# Orbach spin relaxation through one excited level

An electron bound to a donor can reverse its spin in two moves: it absorbs a phonon and reaches an excited state, then emits a phonon and drops into the opposite spin state. This is the Orbach process. Let a single excited state lie at the energy $\Delta$ and decay to the two spin states at the rates $\Gamma_a$ and $\Gamma_b$. If the two transitions are uncorrelated, the Zeeman splitting $E_Z$ and the linewidth $\hbar(\Gamma_a+\Gamma_b)$ are small compared with the thermal energy $kT$, and $\Delta$ is large compared with it, the spin relaxation time $T_1$ due to this process obeys

$$\frac{1}{T_1}=2\,e^{-\Delta/kT}\,\frac{\Gamma_a\Gamma_b}{\Gamma_a+\Gamma_b}. \tag{1}$$

Route 1 derives this from rate equations for three populations. Route 2 derives it from the scattering amplitude of a single phonon, with no rate equation for the excited state.

## Model and conventions

**Levels.** The electron has two spin states, $a$ and $b$, with energies $E_a=-E_Z/2$ and $E_b=+E_Z/2$. The excited state $e$ has the energy $\Delta$, which includes any shift caused by the phonons. With the index $s$ standing for $a$ or $b$, the transition energies $\Delta_s=\Delta-E_s$ are

$$\Delta_a=\Delta+\tfrac12E_Z,\qquad \Delta_b=\Delta-\tfrac12E_Z .$$

"One level" means one quantum state. A degenerate pair is treated in the last section.

**Phonons.** Mode $q$ has the energy $\varepsilon_q$ and the annihilation operator $c_q$. The modes form a continuum and stay in equilibrium at the temperature $T$, with the Bose occupation $N(\varepsilon)=1/(e^{\varepsilon/kT}-1)$. We abbreviate

$$N_s=N(\Delta_s),\qquad x_s=e^{-\Delta_s/kT},\qquad x=e^{-\Delta/kT}.$$

**Coupling.** The electron and the phonons interact through

$$V=\sum_{s,q}\Big(v_{sq}\,|e\rangle\langle s|\,c_q+v_{sq}^{*}\,|s\rangle\langle e|\,c_q^{\dagger}\Big). \tag{2}$$

The first term lifts the electron while absorbing a phonon, and the second lowers it while emitting one. No term joins $a$ directly to $b$. Both spin states couple to $e$, which represents an excited state of mixed spin character.

The coupling strength per unit phonon energy is the spectral density $J_s$. Fermi's golden rule turns it into the rate of spontaneous decay from $e$ to $s$:

$$J_s(\varepsilon)=\sum_q|v_{sq}|^2\,\delta(\varepsilon-\varepsilon_q),\qquad \Gamma_s=\frac{2\pi}{\hbar}J_s(\Delta_s). \tag{3}$$

These are decay rates of population, in s⁻¹. Their sum is $\Gamma=\Gamma_a+\Gamma_b$, so that $1/\Gamma$ is the lifetime of $e$ at zero temperature.

We take the two transitions to be uncorrelated, meaning that $\sum_q v_{aq}v_{bq}^{*}\,\delta(\varepsilon-\varepsilon_q)=0$. This sum is the coefficient through which the phonons would build a coherent superposition of $a$ and $b$. With it equal to zero, the populations $p_a$ and $p_b$ suffice to describe the relaxation.

**Definition of $T_1$.** Suppose the spin flips from $a$ to $b$ at the rate $W_{ab}$ and back at the rate $W_{ba}$:

$$\dot p_a=-\dot p_b=-W_{ab}\,p_a+W_{ba}\,p_b. \tag{4}$$

With $p_a+p_b=1$, the polarisation $m=p_a-p_b$ obeys

$$\dot m=-(W_{ab}+W_{ba})\,m+(W_{ba}-W_{ab}).$$

It approaches its equilibrium value exponentially, and $T_1$ is the time constant of that approach:

$$\frac1{T_1}=W_{ab}+W_{ba}. \tag{5}$$

## Route 1: rate equations

### Step 1. Write the three balances

Treat every absorption and every emission as a separate golden-rule transition. The squared matrix element of $c_q$ averages to $N$, and that of $c_q^\dagger$ to $1+N$. The upward rates $u_s$ and the downward rates $d_s$ are therefore

$$u_s=\Gamma_sN_s,\qquad d_s=\Gamma_s(1+N_s). \tag{6}$$

Their ratio is $u_s/d_s=x_s$, as detailed balance requires. Counting what enters and leaves each state gives

$$\begin{aligned}\dot p_a&=-u_ap_a+d_ap_e,\\ \dot p_b&=-u_bp_b+d_bp_e,\\ \dot p_e&=u_ap_a+u_bp_b-(d_a+d_b)\,p_e.\end{aligned} \tag{7}$$

The three right-hand sides add to zero, so total probability is conserved.

### Step 2. Eliminate the excited state

The population $p_e$ responds at the rate $d_a+d_b$. The spin states are emptied at the rates $u_s=x_sd_s$, which are much slower when $\Delta_s\gg kT$. After a short transient, $p_e$ therefore follows the spin populations, and we set $\dot p_e=0$; Step 4 checks this. The last line of (7) gives

$$p_e=\frac{u_ap_a+u_bp_b}{d_a+d_b}.$$

This is of order $x$, so $p_a+p_b=1$ to leading order. Insert it into the first line of (7). The coefficient of $p_a$ becomes $-u_a+u_ad_a/(d_a+d_b)=-u_ad_b/(d_a+d_b)$, and the equation takes the form (4) with

$$W_{ab}=u_a\,\frac{d_b}{d_a+d_b},\qquad W_{ba}=u_b\,\frac{d_a}{d_a+d_b}. \tag{8}$$

Each flip rate is an excitation rate multiplied by a branching ratio, the probability that the electron comes down in the other spin state. An excitation that returns the electron to its starting state leaves the polarisation unchanged.

### Step 3. Take the two limits

For $\Delta_s\gg kT$, replace $N_s$ by $x_s$ and $1+N_s$ by 1. Then

$$W_{ab}=x_a\frac{\Gamma_a\Gamma_b}{\Gamma},\qquad W_{ba}=x_b\frac{\Gamma_a\Gamma_b}{\Gamma}.$$

Their ratio is $e^{-E_Z/kT}$, so the polarisation settles at the thermal value $\tanh(E_Z/2kT)$. Since $x_a+x_b=2x\cosh(E_Z/2kT)$, equation (5) gives

$$\frac1{T_1}=2\,e^{-\Delta/kT}\,\frac{\Gamma_a\Gamma_b}{\Gamma}\,\cosh\frac{E_Z}{2kT}. \tag{9}$$

The last factor expands as $1+E_Z^2/(8k^2T^2)+\dots$ and tends to 1 for $E_Z\ll kT$. This is (1). The factor 2 arises because flips in both directions drive the polarisation towards equilibrium.

### Step 4. Check the elimination

Equations (7) are linear and can be solved without setting $\dot p_e=0$. Try populations proportional to $e^{-\lambda t}$. The determinant condition is $\lambda f(\lambda)=0$, with

$$f(\lambda)=\lambda^2-S\lambda+P, \tag{10}$$

$$S=u_a+u_b+d_a+d_b,\qquad P=u_au_b+u_ad_b+u_bd_a .$$

The root $\lambda=0$ is the equilibrium state. The other two roots are real, because

$$S^2-4P=(u_a+d_a-u_b-d_b)^2+4d_ad_b>0,$$

and positive, because their sum $S$ and product $P$ are positive. The larger root, $\lambda_+\ge S/2\ge\Gamma/2$, describes the fast transient. The smaller root governs what remains afterwards and is the relaxation rate of the three-level system:

$$\lambda_-=\frac{P}{\lambda_+}=\frac{2P}{S+\sqrt{S^2-4P}}. \tag{11}$$

To compare it with (1), put $E_Z=0$, so that both occupations equal $N=x/(1-x)$. Then

$$S=\Gamma(1+2N),\qquad P=\Gamma_a\Gamma_b\,N(2+3N).$$

Call the right-hand side of (1) $R$, and let $r=R/(1-x)=2N\Gamma_a\Gamma_b/\Gamma$. Substitution into (10) gives

$$f(r)=-\frac{rN(\Gamma_a-\Gamma_b)^2}{2\Gamma}\le0 .$$

The parabola $f$ opens upwards, so $r$ lies between its roots and $\lambda_-\le r$. For a lower bound use $\lambda_+\le S$:

$$\lambda_-\ge\frac PS=R\,\frac{1+x/2}{1-x^2}\ge R .$$

Together,

$$R\le\lambda_-\le\frac{R}{1-x}. \tag{12}$$

At zero splitting, the slow rate of (7) thus exceeds (1) by a fraction of at most $x/(1-x)$, whatever the ratio of $\Gamma_a$ to $\Gamma_b$.

## Route 2: resonant phonon scattering

Now regard a spin flip as one quantum event. A phonon $q$ meets the electron in state $a$, and a phonon $q'$ leaves with the electron in state $b$. We find the rate of this event from the Schrödinger equation and then add up the contributions of the thermal phonons.

### Step 1. Solve the one-phonon problem

The coupling (2) conserves the number of phonons plus the occupation of $e$. Starting from $|a,q\rangle$, it can reach the states $|s,q'\rangle$ with one phonon and the state $|e,0\rangle$ with none. Call the amplitudes of these states $\psi_{sq'}$ and $\psi_e$. At the total energy $E=E_a+\varepsilon_q$, the stationary Schrödinger equation reads

$$\begin{aligned}(E-\Delta_0)\,\psi_e&=\sum_{s,q'}v_{sq'}\,\psi_{sq'},\\ (E-E_s-\varepsilon_{q'})\,\psi_{sq'}&=v_{sq'}^{*}\,\psi_e,\end{aligned} \tag{13}$$

where $\Delta_0$ is the energy of $e$ without the coupling. The solution of the second line that consists of the incident phonon and outgoing waves is

$$\psi_{sq'}=\delta_{sa}\delta_{q'q}+\frac{v_{sq'}^{*}\,\psi_e}{E-E_s-\varepsilon_{q'}+i\eta},\qquad \eta\to0^+ .$$

The positive sign of $\eta$ selects outgoing waves for the time dependence $e^{-iEt/\hbar}$. Insert this into the first line of (13) and use the definition of $J_s$:

$$\big[E-\Delta_0-\Lambda(E)\big]\psi_e=v_{aq},\qquad \Lambda(E)=\sum_s\int\frac{J_s(\varepsilon)\,d\varepsilon}{E-E_s-\varepsilon+i\eta}. \tag{14}$$

The self-energy $\Lambda$ contains every repeated emission and reabsorption by the excited state.

### Step 2. Find the width of the resonance

Define the detuning $y=\varepsilon_q-\Delta_a=E-\Delta$. In this route, the Orbach rate is defined as the contribution of the phonons in a window $|y|\le w$ around the resonance. Across that window we take $J_a$, $J_b$ and the real part of $\Lambda$ to be constant.

The real part shifts the level to $\Delta=\Delta_0+\operatorname{Re}\Lambda$. For the imaginary part, note that $\operatorname{Im}\,(\xi+i\eta)^{-1}=-\eta/(\xi^2+\eta^2)$, which tends to $-\pi\delta(\xi)$. With (3),

$$\operatorname{Im}\Lambda=-\pi\,(J_a+J_b)=-\gamma,\qquad \gamma=\frac{\hbar\Gamma}{2}.$$

Equation (14) becomes

$$\psi_e=\frac{v_{aq}}{y+i\gamma}. \tag{15}$$

The squared amplitude is a Lorentzian in the phonon energy, with the half-width $\gamma$ and the full width $\hbar\Gamma$.

### Step 3. Find the flip rate due to one phonon

The transition amplitude into $|s,q'\rangle$ is the matrix element of $V$ between that state and the full scattering state, $t_{sq'}=v_{sq'}^{*}\psi_e$. Scattering theory gives the rate into all final states with spin $s$ as

$$\nu_s(q)=\frac{2\pi}{\hbar}\sum_{q'}|t_{sq'}|^2\,\delta(E-E_s-\varepsilon_{q'})=\frac{\Gamma_s\,|v_{aq}|^2}{y^2+\gamma^2}. \tag{16}$$

Here $\nu_b$ is the rate of scattering with a spin flip and $\nu_a$ the rate without one.

The optical theorem, which expresses conservation of probability, requires $\nu_a+\nu_b=-(2/\hbar)\operatorname{Im}t_{aq}$. By (15), the right-hand side is $(2\gamma/\hbar)\,|v_{aq}|^2/(y^2+\gamma^2)$. It matches the sum of (16) over $s$ because $2\gamma/\hbar=\Gamma$, which confirms the width.

### Step 4. Sum over the thermal phonons

Take the modes in the window to be sparsely occupied, $N\ll1$, and let their phonons scatter one at a time. Each incident mode then enters with the weight $N(\varepsilon_q)\approx e^{-\varepsilon_q/kT}=x_ae^{-y/kT}$, and the factor $1+N$ for the outgoing mode is 1.

By (3), the sum over $q$ weighted with $|v_{aq}|^2$ becomes an integral over $y$ with the weight $\hbar\Gamma_a/2\pi$. Hence

$$W_{ab}=\sum_qN(\varepsilon_q)\,\nu_b(q)=\frac{\hbar\Gamma_a\Gamma_b}{2\pi}\,x_a\int_{-w}^{w}\frac{e^{-y/kT}\,dy}{y^2+\gamma^2}. \tag{17}$$

The area under $1/(y^2+\gamma^2)$ over the whole axis is $\pi/\gamma$. Divide the integral by this area, and combine $y$ with $-y$, to define the pure number

$$K=\frac{2\gamma}{\pi}\int_0^{w}\frac{\cosh(y/kT)}{y^2+\gamma^2}\,dy. \tag{18}$$

Since $(\hbar/2\pi)(\pi/\gamma)=1/\Gamma$, equation (17) becomes $W_{ab}=x_aK\,\Gamma_a\Gamma_b/\Gamma$. Exchanging $a$ and $b$ gives $W_{ba}$ with $x_b$ and the same $K$. By (5),

$$\frac1{T_1}=2\,e^{-\Delta/kT}\,\frac{\Gamma_a\Gamma_b}{\Gamma}\,K\cosh\frac{E_Z}{2kT}. \tag{19}$$

### Step 5. Take the narrow-resonance limit

Inside the window, $\cosh(y/kT)$ lies between 1 and $\cosh(w/kT)$. The remaining integral is an arctangent, so

$$A\le K\le A\cosh\frac{w}{kT},\qquad A=\frac2\pi\arctan\frac w\gamma. \tag{20}$$

The number $A$ is the fraction of the Lorentzian's area that falls in the window. If $\hbar\Gamma\ll kT$, the window can be chosen with $\gamma\ll w\ll kT$. Both bounds then tend to 1, and $w$ drops out. With $E_Z\ll kT$, equation (19) reduces to (1).

The denominator $\Gamma_a+\Gamma_b$, which Route 1 obtained from a branching ratio, here comes from the area of the resonance: its height scales as $1/\Gamma^2$ and its width as $\Gamma$.

## What each route assumes

**Both routes** use one excited state, the coupling (2), uncorrelated transitions and phonons held in equilibrium. Both need $\Delta\gg kT$, $\hbar\Gamma\ll kT$ and $E_Z\ll kT$ to reach (1). The condition on $E_Z$ enters at the last step, and (9) and (19) keep the factor that it removes.

**Route 1** assumes that absorption and emission are separate events without memory. It gives $e$ a population and a sharp energy, and it discards the phase relation between the two events. Evaluating the rates (6) at the line centre presumes that $J_s$ and $N$ vary little across the width $\hbar\Gamma$; for $N$ this means $\hbar\Gamma\ll kT$. Equations (7) and their decay rates, found from (10) and (11), do not require a small phonon occupation. A small occupation is needed for the elimination, whose error at zero splitting is bounded by (12).

**Route 2** keeps the phase between absorption and emission, and it solves the one-phonon problem to all orders in $V$. In return, it assumes a small occupation from the start, so that scattering events do not overlap. Adding both final spin states in (17) gives a total scattering rate of $x_aK\Gamma_a$ from state $a$. Multiplied by the duration $1/\Gamma$ of an event, this is at most $x_aK$, so the assumption is consistent with $\Delta\gg kT$. The route also assumes a flat spectral density and a constant level shift in the window, and it counts no phonons outside the window. Within the window, the effect of the finite linewidth is bounded by (20).

| Item | Route 1 | Route 2 |
|---|---|---|
| Basic quantity | three populations | one-phonon amplitudes |
| Excited state | sharp, occupied level | resonance of width $\hbar\Gamma$ |
| Origin of $e^{-\Delta/kT}$ | upward rate | occupation of resonant modes |
| Origin of $1/\Gamma$ | branching ratio | area of the Lorentzian |
| Use of $\Delta\gg kT$ | separates fast and slow decay | lets phonons scatter singly |

Equation (16) shows why discarding the phase leaves the result unchanged. The ratio $\nu_b/(\nu_a+\nu_b)$ equals $\Gamma_b/\Gamma$ at every detuning, so the way the electron comes down is independent of which phonon lifted it.

## A model of the phosphorus donor in silicon

### Counting the excited states

In the model donor, $e$ stands for a valley-orbit excited state, a combination of conduction-band valleys different from that of the ground state. The donor binds one electron, so Kramers' theorem gives $e$ a degenerate partner $\bar e$ at zero magnetic field. Time reversal exchanges $a$ with $b$ and $e$ with $\bar e$. For a coupling that is symmetric under time reversal, $\bar e$ therefore decays to $a$ at the rate $\Gamma_b$ and to $b$ at the rate $\Gamma_a$.

Assume that these rates and the common energy $\Delta$ persist at the working field, and that no transitions or coherence link $e$ and $\bar e$. Each state is then eliminated separately, as in (8), and the flip rates add. Because (1) is symmetric in $\Gamma_a$ and $\Gamma_b$, the two contributions are equal:

$$\frac1{T_1^{\text{pair}}}=4\,e^{-\Delta/kT}\,\frac{\Gamma_a\Gamma_b}{\Gamma_a+\Gamma_b}. \tag{21}$$

### Numbers

Take an assumed excitation energy $\Delta$ of 12 meV and assumed decay rates $\Gamma_a$ of 1.0 × 10¹⁰ s⁻¹ and $\Gamma_b$ of 1.0 × 10⁸ s⁻¹. With an assumed $g$ factor of 2 and a field $B$ of 0.1 T, the splitting $E_Z=g\mu_BB$ is 0.0116 meV. The linewidth $\hbar\Gamma$ is 0.00665 meV, and Route 2 is evaluated with an assumed window half-width $w$ of 0.1 meV. The times below belong to the Orbach channel of this model.

The process needs phonons at the transition energies. The compiled Debye temperature of silicon, 645 K (Råsander 2015), puts the cutoff of a Debye spectrum at 55.6 meV, above both resonance windows.

Between 6 K and 10 K, the ratio $\Delta/kT$ is at least 13.9, while $E_Z/kT$ is at most 0.022 and $\hbar\Gamma/kT$ is at most 0.013. The last two columns of the table give the rate from each route, before its final limits are taken, divided by the rate (1).

| $T$ (K) | $T_1$ from (1) (s) | $T_1^{\text{pair}}$ from (21) (s) | Rate (11) over rate (1) | Rate (19) over rate (1) |
|---|---|---|---|---|
| 6 | 60.7 | 30.3 | 1.000063 | 0.9793 |
| 8 | 0.183 | 0.0916 | 1.000035 | 0.9791 |
| 10 | 0.00564 | 0.00282 | 1.000023 | 0.9790 |

The Route 1 ratio lies just above 1 and follows the Zeeman factor in (9). The Route 2 ratio lies below 1 because the window holds the fraction $A$ = 0.9788 of the Lorentzian's area.

### Consequences for design

The larger of the two decay rates makes up between one half and all of $\Gamma$. The combination $\Gamma_a\Gamma_b/\Gamma$ therefore lies between half the smaller rate and the smaller rate itself, so the weaker transition sets the prefactor. In the model, a fraction 0.0099 of the excitations out of $a$ ends in $b$, and the prefactor of (1) is 1.98 × 10⁸ s⁻¹.

For temperature-independent $\Delta$, $\Gamma_a$ and $\Gamma_b$, a plot of $\ln(1/T_1)$ against $1/T$ is a straight line of slope $-\Delta/k$. Its intercept fixes $\Gamma_a\Gamma_b/\Gamma$ once it is specified whether (1) or (21) applies, and it leaves the lifetime $1/\Gamma$ undetermined.

Finally, solving (1) for the temperature shows that a requirement $T_1\ge\tau$, with $2\tau\Gamma_a\Gamma_b/\Gamma\gg1$, is met by this channel when

$$T\le\frac{\Delta}{k\,\ln\!\big(2\tau\,\Gamma_a\Gamma_b/\Gamma\big)}. \tag{22}$$

For a target $\tau$ of 1 s, the limit in the model is 7.29 K. For the Kramers pair, the 2 in the logarithm becomes 4 and the limit is 7.03 K. The allowed temperature is proportional to the excitation energy and depends logarithmically on the decay rates.

The relaxation time falls by about four orders of magnitude between 6 K and 10 K, as the plot of (1) and (21) shows for $\Delta$ = 12 meV, $\Gamma_a$ = 1.0 × 10¹⁰ s⁻¹ and $\Gamma_b$ = 1.0 × 10⁸ s⁻¹. The Kramers partner halves $T_1$ at every temperature, but the curves are so steep that their crossings with the target $\tau$ = 1 s lie only 0.26 K apart.

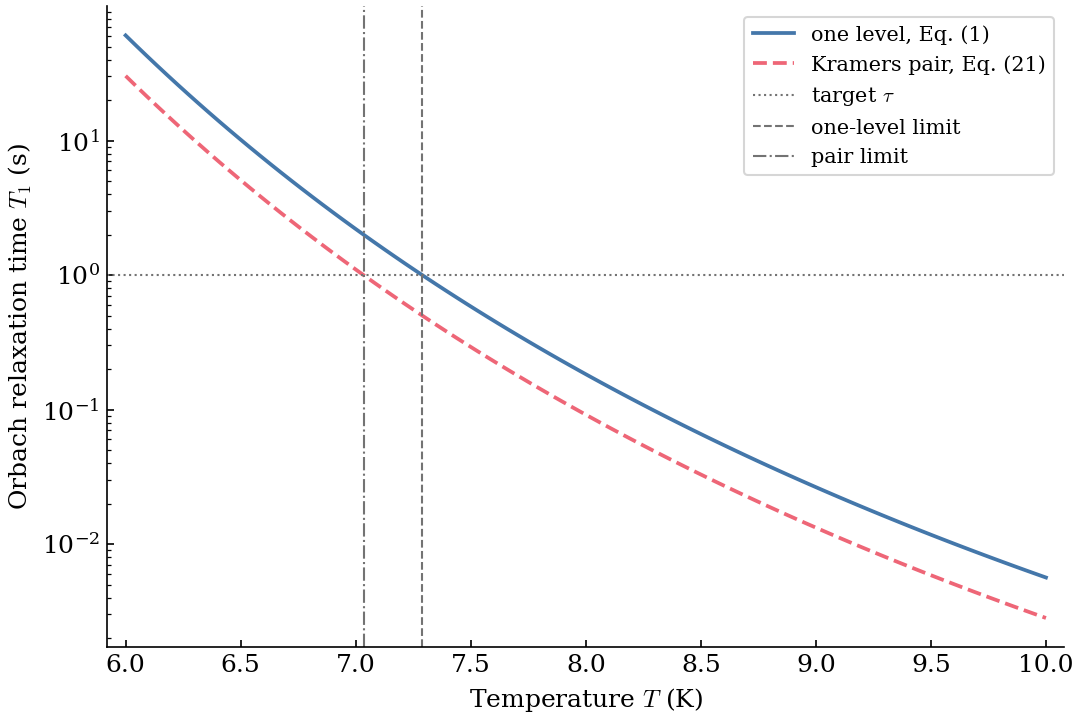

